# What does a weaker $V$ do to the effective Hubbard $U$?

**Question.** A carbon honeycomb layer lies on hexagonal boron nitride, and I replace its Pariser-Parr-Pople (PPP) interaction by one on-site term $U^*$. How does $U^*$ respond when (a) all intersite terms weaken by the same fraction at fixed $U$, (b) the second-neighbour term alone weakens, (c) the support is removed, (d) the support moves away, (e) the hopping changes?

## The rule I need

With $n_i=n_{i\uparrow}+n_{i\downarrow}$ and $q_i=n_i-1$, I take

$$H=H_0+U\sum_i n_{i\uparrow}n_{i\downarrow}+\tfrac12\sum_{i\neq j}V_{ij}q_iq_j,\qquad H^*=H_0+U^*\sum_i n_{i\uparrow}n_{i\downarrow}.$$

There are $N$ equivalent sites and exactly $N$ electrons, so $\langle n_i\rangle=1$. The support enters through $U$ and $V_{ij}$ alone.

The Peierls-Feynman-Bogoliubov bound is $F\le F^*+\langle H-H^*\rangle_*$. Let $D=\langle n_{0\uparrow}n_{0\downarrow}\rangle_*$ and $C_j=\langle q_0q_j\rangle_*$. Per site, the right-hand side is

$$f=\frac{F^*}{N}+(U-U^*)D+\tfrac12\sum_{j\ne0}V_{0j}C_j .$$

Since $dF^*/dU^*=ND$, setting $df/dU^*=0$ gives, for $D'\neq0$ and with primes for $d/dU^*$,

$$U^*=U+\frac{1}{2D'}\sum_{j\neq0}V_{0j}C_j'.$$

Charge conservation, $\sum_jq_j=0$, gives $\sum_jC_j=0$. Also $q_0^2=1-n_0+2n_{0\uparrow}n_{0\downarrow}$, hence $C_0=2D$. Therefore

$$U^*=U-\sum_{j\ne0}w_jV_{0j},\qquad w_j=-\frac{C_j'}{2D'},\qquad \sum_{j\neq0}w_j=1 .$$

The weights sum to one, but nothing so far makes each of them positive. If the displaced charge goes to nearest neighbours alone, with a common $V_{01}$, then $U^*=U-V_{01}$.

## Weights on a honeycomb cell

My model is a periodic $2\times2$ honeycomb cell with 8 sites in its ground state, with hopping $-t$ $(t>0)$ between neighbours. From any site there are three first neighbours, three second neighbours and one third neighbour, at distances $a$, $\sqrt3a$ and $2a$. Each pair interacts once, at its shortest distance. I label these shells by $m=1,2,3$, and the site itself by $m=0$.

The one-electron levels are $\pm3t$ (once each) and $\pm t$ (three times each), so four electrons per spin fill a closed shell. The projectors on the empty levels $3t$ and $t$ have entries $(1,-1,1,-1)/8$ and $(3,-1,-1,3)/8$ for $m=0,1,2,3$. With $s=t\tau$, where $\tau$ is imaginary time divided by $\hbar$, the empty-level propagator is

$$g_0=\frac{3e^{-s}+e^{-3s}}8,\quad g_1=-\frac{e^{-s}+e^{-3s}}8,\quad g_2=\frac{e^{-3s}-e^{-s}}8,\quad g_3=\frac{3e^{-s}-e^{-3s}}8 .$$

The occupied-level propagator is $(-1)^mg_m$, because the lattice is bipartite. Wick's theorem then gives the density correlation of one spin, $S_m=(-1)^mg_m^2$.

At $U^*=0$, first-order perturbation theory leaves the same-spin correlations unchanged, since $\langle n_{i\sigma}-\tfrac12\rangle=0$. The opposite-spin correlation changes at the rate

$$X_m=-\frac2t R_m,\qquad R_m=\int_0^\infty (S^2)_m\,ds ,$$

where $S^2$ is the matrix square of $S_{ij}$. Counting intermediate sites,

$$\begin{aligned}
(S^2)_0&=S_0^2+3S_1^2+3S_2^2+S_3^2,\\
(S^2)_1&=2S_0S_1+4S_1S_2+2S_2S_3,\\
(S^2)_2&=2S_0S_2+2S_1^2+2S_1S_3+2S_2^2,\\
(S^2)_3&=2S_0S_3+6S_1S_2 .
\end{aligned}$$

Two spin orderings give $C_m'=2X_m$, while $D'=X_0<0$. Thus $w_m=-R_m/R_0$. Multiplying by the number of sites in each shell, I find

$$W_1=1.02,\qquad W_2=−0.626,\qquad W_3=0.604.$$

The second-neighbour weight is negative. The reason is visible in the signs: $S_m$ is positive within a sublattice and negative between sublattices, so every term of $(S^2)_2$ is non-negative.

For the numbers below I freeze the weights at these $U^*=0$ values. This gives $U^*$ to first order when $U$ and all $V$ are scaled down together at fixed $t$.

## Predictions before the numbers

At frozen weights,

$$\Delta U^*=\Delta U-W_1\Delta V_1-W_2\Delta V_2-W_3\Delta V_3 .$$

**(a) All $V$ weaker, $U$ fixed.** If each $V_m$ falls by a fraction $\eta$, then $\Delta U^*=\eta\sum_mW_mV_m$. The weighted sum is positive for the parameters below, so $U^*$ rises.

**(b) Second-neighbour $V$ weaker.** Now $\Delta U^*=\eta W_2V_2<0$. The same kind of weakening lowers $U^*$, because $W_2$ is negative.

**(c) Support removed.** I treat the support as a dielectric half-space of relative permittivity $\varepsilon$, its surface a distance $d$ below the layer. With $K=e^2/4\pi\varepsilon_0$ and $\beta=(\varepsilon-1)/(\varepsilon+1)$, the image charges subtract

$$I(r)=\frac{\beta K}{\sqrt{r^2+4d^2}}$$

from every interaction, including $U$ at $r=0$. A common shift of $U$ and all $V$ cancels, since the weights sum to one. What remains is the variation of $I$ across the shells. With $\delta_m=I(0)-I(r_m)$, removal gives

$$\Delta U^*=\sum_mW_m\delta_m .$$

The negative $W_2$ makes me check the sign. Because $\delta_3\ge\delta_2$ and $W_3>0$, the sum is at least $W_1\delta_1+(W_2+W_3)\delta_2$. Here $W_2+W_3<0$, and $\delta$ is concave in $r^2$ with $\delta(0)=0$, so $\delta_2\le3\delta_1$. The sum is therefore at least $(W_1+3W_2+3W_3)\delta_1$, which is positive. Removing the support raises $U^*$.

**(d) Support farther away.** For $d\gg a$, expansion gives $\delta_m\to\beta Kr_m^2/(16d^3)$. The reduction of $U^*$ by the support becomes

$$\frac{\beta Ka^2}{16d^3}\,(W_1+3W_2+4W_3).$$

Doubling $d$ should divide it by a factor that tends to 8, so $U^*$ rises towards its unsupported value.

**(e) Hopping changed.** The factor $1/t$ cancels in $R_m/R_0$. At fixed $U$ and $V$, the frozen-weight $U^*$ does not move, while $U^*/t$ varies as $1/t$.

## Calculation

I assume an unsupported on-site term $U_0=10$ eV, a neighbour distance $a=0.14$ nm, a support permittivity $\varepsilon=4$ and $d=0.3$ nm. For the unsupported intersite terms I assume the Ohno form

$$V(r)=\frac{U_0}{\sqrt{1+(U_0r/K)^2}} .$$

Subtracting the images gives the starting point on the support:

| Quantity | Value (eV) |
|---|---:|
| $U$ | 8.56 |
| $V_1$ | 5.77 |
| $V_2$ | 3.77 |
| $V_3$ | 3.27 |
| $\sum_mW_mV_m$ | 5.51 |
| $U^*$ | 3.05 |

I now make each change separately from this state, with $\eta=0.1$ in (a) and (b).

| Change | Predicted sign | $\Delta U^*$ (eV) |
|---|:---:|---:|
| (a) all $V$ reduced by $\eta$, $U$ fixed | + | 0.551 |
| (b) $V_2$ alone reduced by $\eta$ | − | −0.236 |
| (c) support removed | + | 0.0544 |
| (d) distance $d$ doubled | + | 0.0470 |
| (e) $t$ changed, $U$ and $V$ fixed | 0 | 0 |

The signs agree with the predictions. In (c), $U$ itself rises by 1.44 eV, yet $U^*$ rises by less than a tenth of that: most of the image term is common to $U$ and $V$, and cancels. In (d), the support's reduction of $U^*$ falls by a factor of 7.35, compared with the limiting factor 8.

The support lowers $U$ far more than $U^*$ at every distance shown, and its effect on $U^*$ also dies away faster as it moves off. The figure plots both reductions against $d$ for $\varepsilon=4$ and $a=0.14$ nm, together with the $1/d^3$ limit of (d). The reduction of $U^*$ lies below this limit when the support is close and approaches it as $d$ grows.

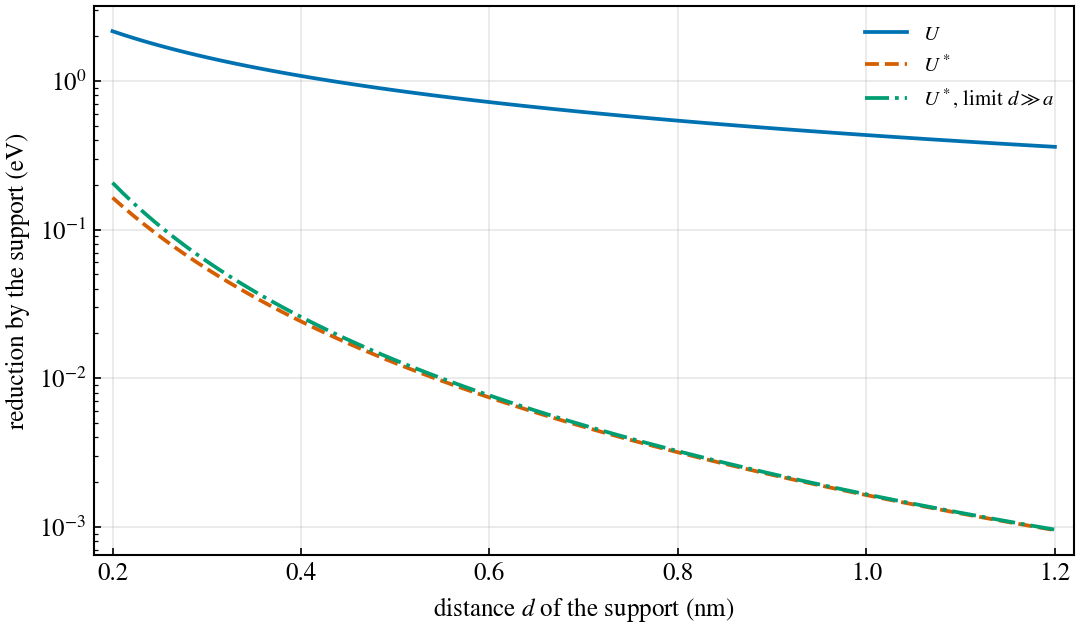

So "reduced $V$" does not fix the answer by itself. Weakening every $V$ by the same fraction at constant $U$ raises $U^*$ in this model, whereas the support, which weakens $U$ as well, lowers it slightly. The sign follows from $\Delta U-\sum_mW_m\Delta V_m$.